Thermal light gives photocounts with a variance above the Poisson value. For $K$ equally filled, independent polarisation or spatial modes,

$$\frac{\mathrm{Var}\,n-m}{m^2}=\frac{1}{KM},$$

where $n$ is the number of counts in a window of length $T$, $m$ its mean, and $M\ge 1$ the effective number of temporal modes. $M$ tends to 1 when $T$ is much shorter than the coherence time $\tau_c$. A reduced excess can therefore mean either several modes or a window that is too long. The example, calculated for Lorentzian spectra and an ideal detector without dark counts or dead time, has coherence times chosen to give the same excess at one window, $T_0$.

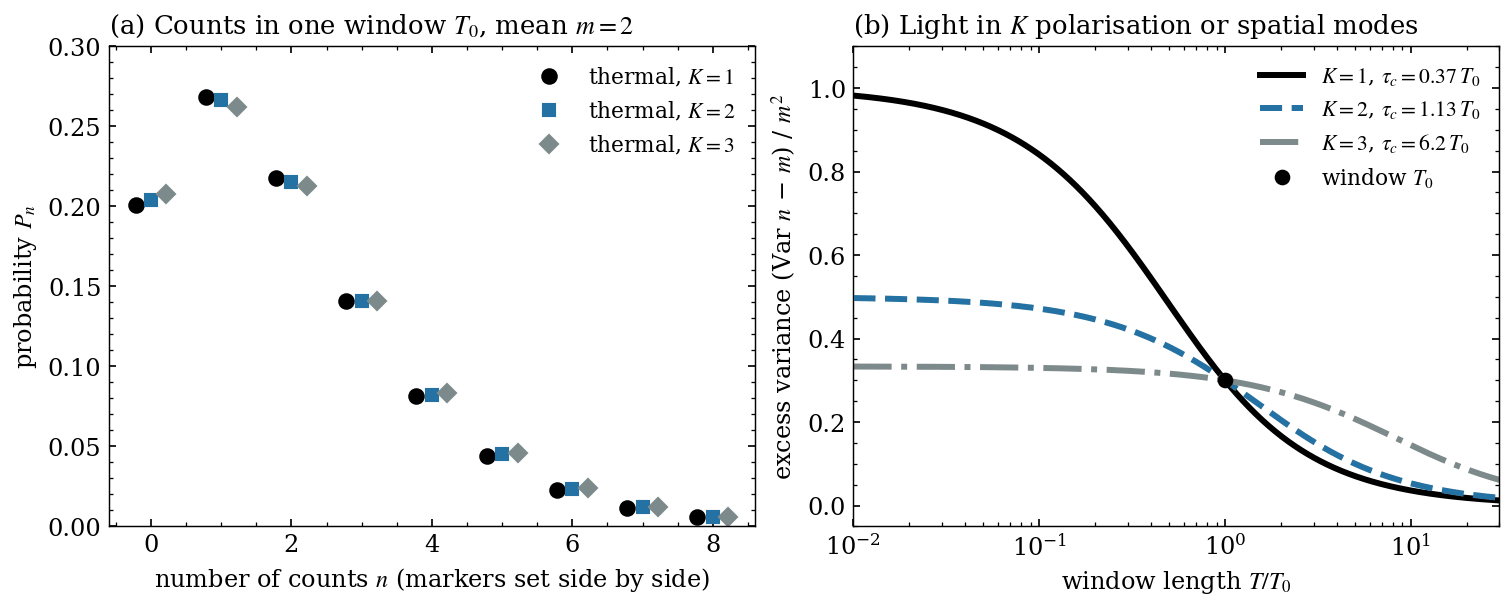

**Cost of staying at $T_0$.** In panel (a), the black and blue markers at $n=0$ differ by about 0.003, near a probability of 0.2. The standard error of this probability after $N$ independent windows is $\sqrt{0.2\times0.8/N}=0.4/\sqrt N$. A three-standard-error separation needs $N\approx(3\times0.4/0.003)^2=1.6\times10^5$ windows, with the mean known accurately enough not to mask the difference.

**Choice of a new window.** Panel (b) shows which way to move from the common dot. The black and blue curves separate on both sides, but the gap is far wider on one of them. On that side the blue curve levels off at its ceiling, $1/K$. The window at which the black curve climbs past this ceiling sets the longest useful setting for a decisive test: if $K=1$ is true, any shorter window gives an excess that two equally filled modes cannot produce, whatever their coherence time or spectrum.

**Protocol.** Record at $T_0$ behind an attenuator that transmits 1%, then remove it and record at $T_0/100$. The mean stays at $m=2$, and linear loss does not alter the normalised excess. At the short setting $M$ is close to 1, so the probability of no count is nearly

$$P_0=\left(1+\frac{2}{K}\right)^{-K},$$

or $1/3$ for $K=1$ and $1/4$ for $K=2$. With a standard error of about $0.47/\sqrt N$, the same criterion now needs only $(3\times0.47/0.083)^2\approx 300$ windows. Successive windows should lie many coherence times apart, so that they sample independent intensities.

A second short window, say $T_0/30$, checks that the excess has reached its plateau. If it has, and the plateau is the blue one, a polariser identifies the modes. For two polarisations of unpolarised light in one spatial mode, the excess rises to the black plateau; for two spatial modes sharing one polarisation, it stays where it was.